Mott's formula,

$$S=-\frac{\pi^2}{3}\frac{k_B^2T}{e}\,\frac{d\ln\sigma}{dE},$$

replaces the transport function $\sigma(E)$ by its tangent across the thermal window $-\partial f_0/\partial E$. How wide may the window be if $|S|$ is to stay within 10 % of the full transport integral?

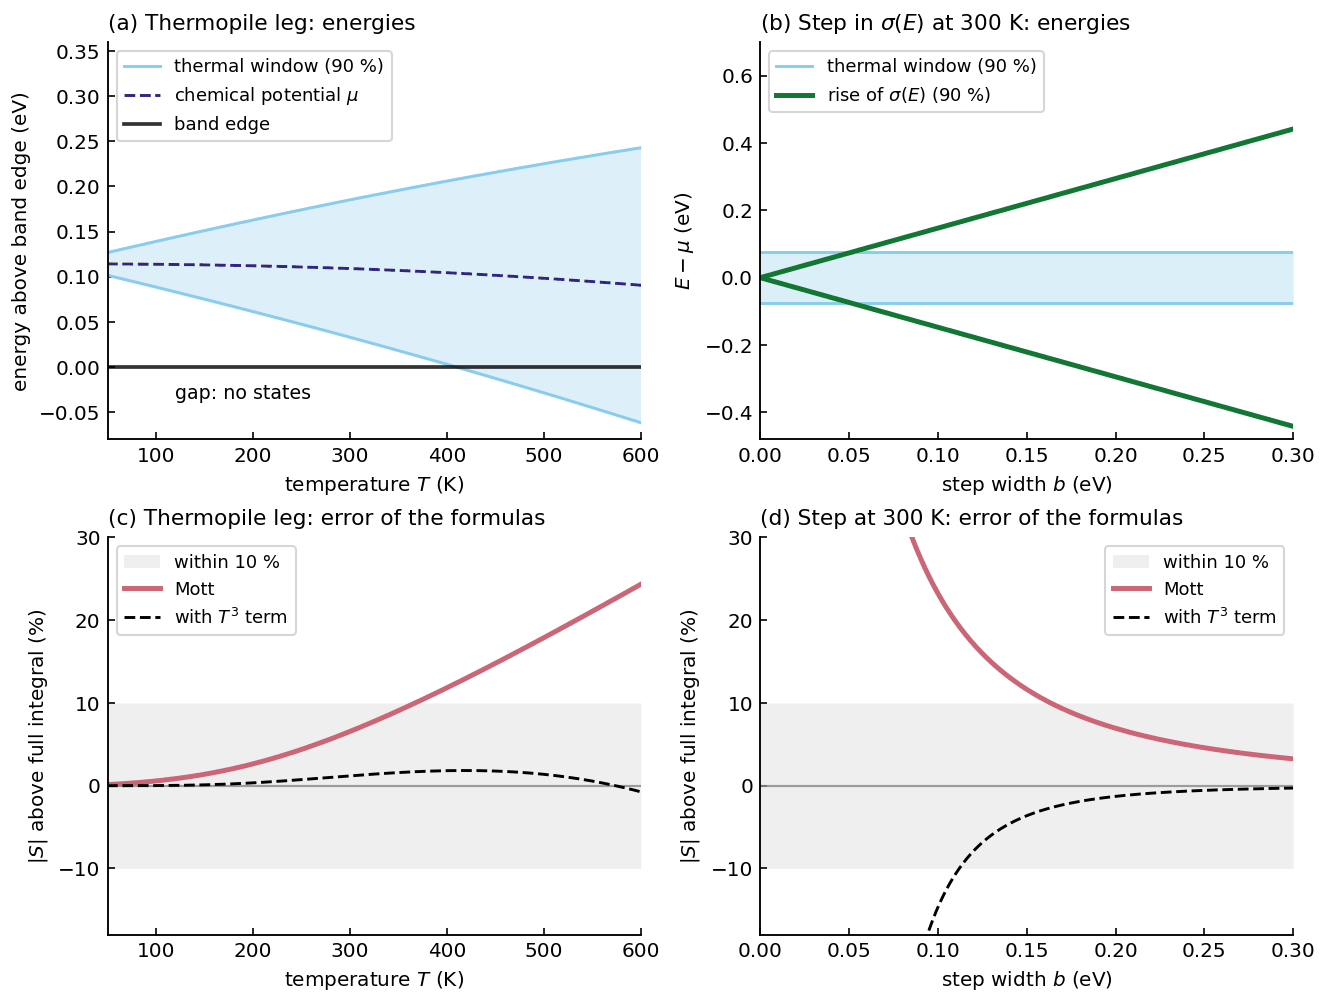

The left panels model a heavily doped n-type leg: parabolic band, energy-independent scattering time, fixed density, slope taken at the Fermi energy $E_F=0.114$ eV. Mott's curve leaves the grey band near 370 K, so the range is $k_BT\lesssim0.28\,E_F$. In (a), the window at that temperature still lies above the band edge. The $T^3$ term, which contains only the curvature of $\sigma(E)$ and the shift of $\mu$, removes most of the error.

The right panels test a model step, $\sigma\propto1+\tfrac12\tanh[(E-\mu)/b]$. Where the lines in (b) cross, rise and window are equally wide, yet Mott's error is off the scale of (d). Find the $b$ at which it enters the grey band and return to (b): the rise is now about three times as wide as the window. Dividing that $b$ by $k_BT=0.026$ eV gives the range, $b\gtrsim6\,k_BT$.

Both ranges concern diffusion alone; phonon drag is in neither the formula nor the integral.